Notes: cell spread from three-row charge sharing in an embedded trench DRAM

Question: how unequal are three trench capacitors on one bitline, and how many rows can share charge before a majority vote may go wrong?

Model. The bitline, capacitance Cb, is precharged to u = VDD/2. Cells store 0 or VDD, written afresh before each reading. All capacitances are linear, charge is conserved, and I read the bitline after it settles, with the sense amplifier still off. Writing sᵢ = +1 for a stored 1 and −1 for a stored 0, charge conservation gives the deviation from u:

y = u Σ sᵢCᵢ / (Cb + ΣCᵢ).

Data. I made these values up for the exercise and rounded them to whole millivolts. VDD = 1.0 V, so u = 500 mV. Each reading has an independent standard error σ = 1 mV, rounding included.

cells 1, 2, 3 = 0 1 1: y₁ = 72 mV
cells 1, 2, 3 = 1 0 1: y₂ = 131 mV
cells 1, 2, 3 = 1 1 0: y₃ = 98 mV
cells 1, 2, 3 = 1 1 1: y₀ = 300 mV

The index names the cell that holds the 0.

Step 1: does the model close? Let T = y₁ + y₂ + y₃. Each Cᵢ enters T twice with a plus and once with a minus, so T = u(C₁ + C₂ + C₃)/(Cb + ΣCᵢ), which is what y₀ should be. I find y₀ − T = −1 mV. Four independent errors give this difference a standard error of 2σ = 2 mV, so the readings agree with the model within one standard error. I use y₀ for this check and the other three readings for the inference.

Step 2: capacitances. Subtracting,

T − yᵢ = 2uCᵢ/(Cb + ΣCᵢ), u − T = uCb/(Cb + ΣCᵢ).

The ratio removes the unknown total:

kᵢ = Cᵢ/Cb = (T − yᵢ) / [2(u − T)].

For the error, k₁ has slope k₁/(u − T) in y₁ and slope (k₁ + 1/2)/(u − T) in each of y₂ and y₃. The other cells follow by relabelling. With u taken as exact, to first order in the errors,

σ(kᵢ) = σ √[kᵢ² + 2(kᵢ + 1/2)²] / (u − T).

k₁ = 0.575 ± 0.008
k₂ = 0.427 ± 0.007
k₃ = 0.510 ± 0.008

These voltages fix ratios to Cb; a value in farads would need one capacitance known separately.

Step 3: spread. I want the smallest d for which some nominal C₀ puts all three cells between C₀(1 − d) and C₀(1 + d). That requires (1 + d)/(1 − d) ≥ Cmax/Cmin, hence

d = (Cmax − Cmin)/(Cmax + Cmin), with C₀ = (Cmax + Cmin)/2.

Cell 1 is the largest and cell 2 the smallest. The order is secure: C₁ − C₃ is proportional to y₃ − y₁, and C₃ − C₂ to y₂ − y₃, and both differences exceed ten times their standard error √2 σ. So

d = (y₂ − y₁)/S, S = y₁ + y₂ + 2y₃.

Its slopes in y₁, y₂, y₃ are −(1 + d)/S, (1 − d)/S and −2d/S. Adding squares,

σ(d) = σ √(2 + 6d²) / S.

Result: d = 0.1479 ± 0.0037, a spread of about 15 percent either way. A gain error common to all readings cancels in d. It does not cancel in kᵢ, where T is compared with u.

Step 4: what d allows. Take N rows, N odd, and an ideal amplifier that decides by the sign of y. I now assume that every cell to be used lies in the band just found. If m cells hold the majority value, their capacitance minus that of the minority is at least

C₀[m(1 − d) − (N − m)(1 + d)] = C₀(2m − N − Nd) ≥ C₀(1 − Nd).

Equality occurs for m = (N + 1)/2, with the majority cells at the lower edge and the minority cells at the upper edge. The vote is therefore right for all data and all capacitances in the band if and only if d < 1/N. Cb sits in the positive denominator of y: it scales the signal but cannot change its sign.

The spread d is varied at fixed N = 3, 5 and 7, and the lines show the worst-case difference 1 − Nd in units of C₀. Each line crosses zero at its limit d = 1/N. At the measured d = 0.148, marked by the vertical line, three and five rows still leave a positive difference, while seven rows fall just below zero.

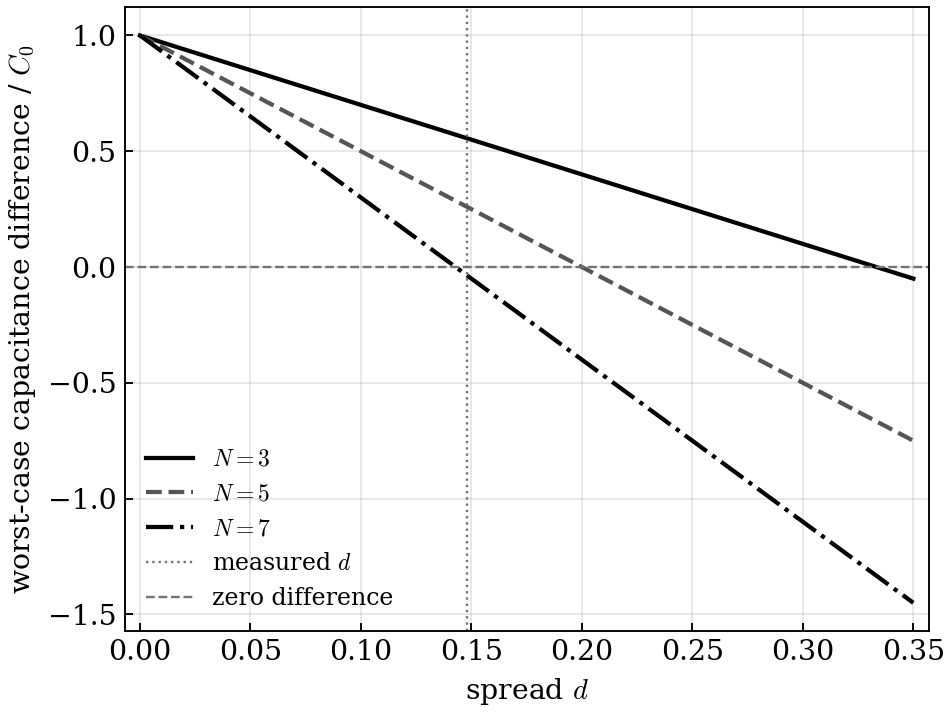

N = 3: limit 1/3, satisfied.
N = 5: limit 1/5, satisfied by more than ten σ(d). The worst-case difference is 0.26 C₀.
N = 7: limit 1/7. The worst-case difference is −0.035 C₀, so the central value fails, but by only 1.4 σ(d).

I accept five rows and, asking for two standard errors, leave seven undecided. Averaging n independent readings of each pattern divides σ(d) by √n. If the central value stays put, a two-standard-error verdict needs n ≥ [2σ(d)/(d − 1/7)]² = 2.13, so three readings per pattern would settle it.